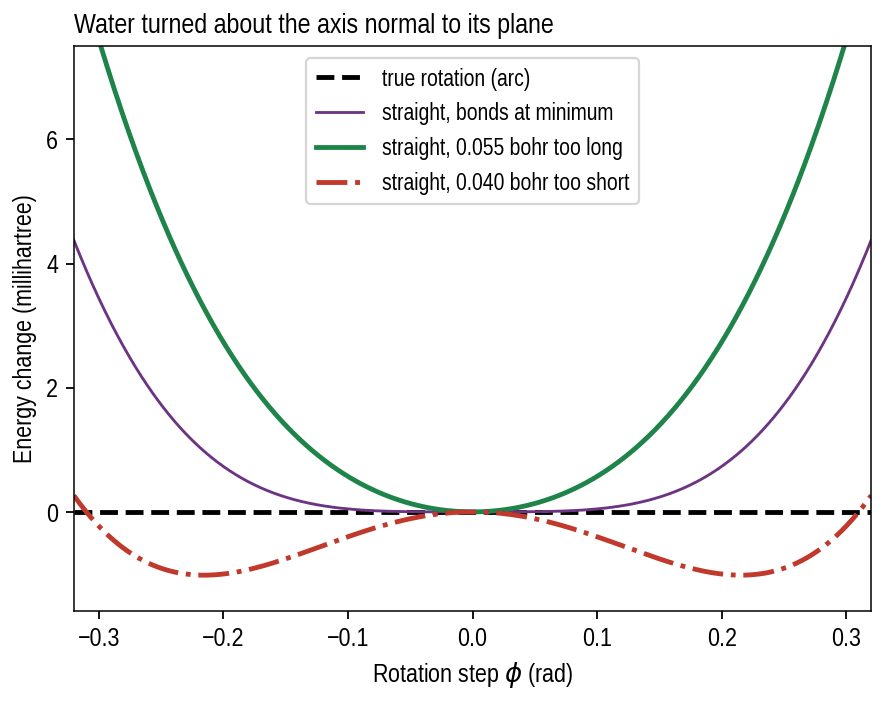

> I ran Hartree–Fock/6-31G* frequencies on water at its PBE/6-31G* geometry. The job lists a rotation at 654 cm⁻¹, about the axis normal to the plane. Can I get that number from these curves, and what should I do about it?

Yes to the first, and the curves answer the second too. They describe water at the Hartree–Fock/6-31G* level, using a cubic model for the energy of stretching the bonds. Take them one at a time.

**Black: turning is free.** On a true rotation the atoms follow arcs, and the energy stays constant.

**Purple: a straight step also stretches.** A Cartesian Hessian, the matrix of second derivatives, follows the tangent to the arc. Along it, every bond of length $r$ grows to $r\sqrt{1+\phi^2}$, a stretch of about $r\phi^2/2$. With the bonds at their minimum, the energy cost goes as the stretch squared, so as $\phi^4$. That explains the broad flat floor: the curvature at $\phi=0$ is zero, and the Hessian reports a free rotation.

**Green: a slope becomes a curvature.** This is your PBE geometry. Its bonds are already too long for Hartree–Fock, so the energy has a slope $V_r$ per bond. Two bonds, each stretched by $r\phi^2/2$, add $V_r r\phi^2$, which is quadratic in $\phi$. To isolate this term, subtract purple from green, which roughly removes the $\phi^4$ part. At $\phi=0.2$ the gap is about 2.0 millihartree, so

$$V_r r\approx\frac{0.0020}{0.2^2}=0.050\ \text{hartree}.$$

The curvature is twice that, $W\approx0.10$ hartree. With the moment of inertia $I=11975$ (atomic units) for this axis,

$$\omega=\sqrt{W/I}\approx0.0029\ \text{a.u.}\approx630\ \text{cm}^{-1},$$

close to the 654 cm⁻¹ in your output. So your "rotation" is a bond-length error of 0.055 bohr, seen through a straight-line step.

**Red: the sign tells you which way to go.** With bonds too short, stretching lowers the energy, the curvature at the centre is negative, and the program prints an imaginary frequency. Now read the $\phi$ at which the red curve bottoms out and put it into $r\phi^2/2$, with $r=1.751$ bohr. Compare your result with the error given in the legend. They match because the wells lie where the straight step has stretched the bonds to their preferred length. The molecule gains nothing from its new orientation.

**The decision.** Reoptimize the geometry with the same method and basis that supply the Hessian, then recompute the frequencies. This applies to green and red alike; an imaginary rotation of the red kind is no reason to hunt for a saddle point. Projecting the rotations out would clear them from your list, but the bonds would still have the wrong length, and the vibrations would still be computed there. For the green geometry, that leaves the symmetric stretch at 3675 cm⁻¹, against 4056 cm⁻¹ at the Hartree–Fock minimum.